# Reading one function along two axes

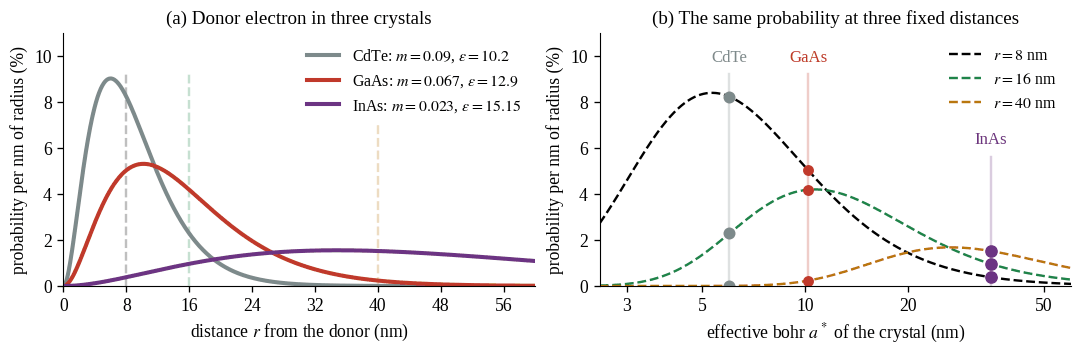

Which crystal is most likely to hold a donor's electron at a chosen distance? In the hydrogen-like model used here, the probability per nm of radius is

$$p=\frac{4r^2}{a^{*3}}\,e^{-2r/a^*},$$

where $a^*$, the effective bohr, is proportional to permittivity over effective mass, $\varepsilon/m$.

## Choose among three crystals

In (a), follow whichever solid curve is on top. CdTe leads near the donor, GaAs takes over where red crosses grey, and InAs where purple crosses red. Read those two distances: they bound the range in which GaAs is best.

Each pale dashed line in (a) is a cut at fixed $r$. Its three heights return in (b) as the dots on the curve of the same colour.

## Choose among all crystals

Now find the peak of each dashed curve in (b) and divide its $a^*$ by its $r$. All three ratios agree: $2/3$.

Yet each curve in (a) peaks at $r=a^*$. There, the exponential competes with $r^2$; in (b), it competes with $1/a^{*3}$, the dilution of the electron over a larger volume. The best crystal for distance $r$ therefore has its *mean* radius, $3a^*/2$, at $r$.

For $r=30$ nm, that means $a^*=20$ nm and $p\approx2.2\%$ per nm. Compare the purple curve there.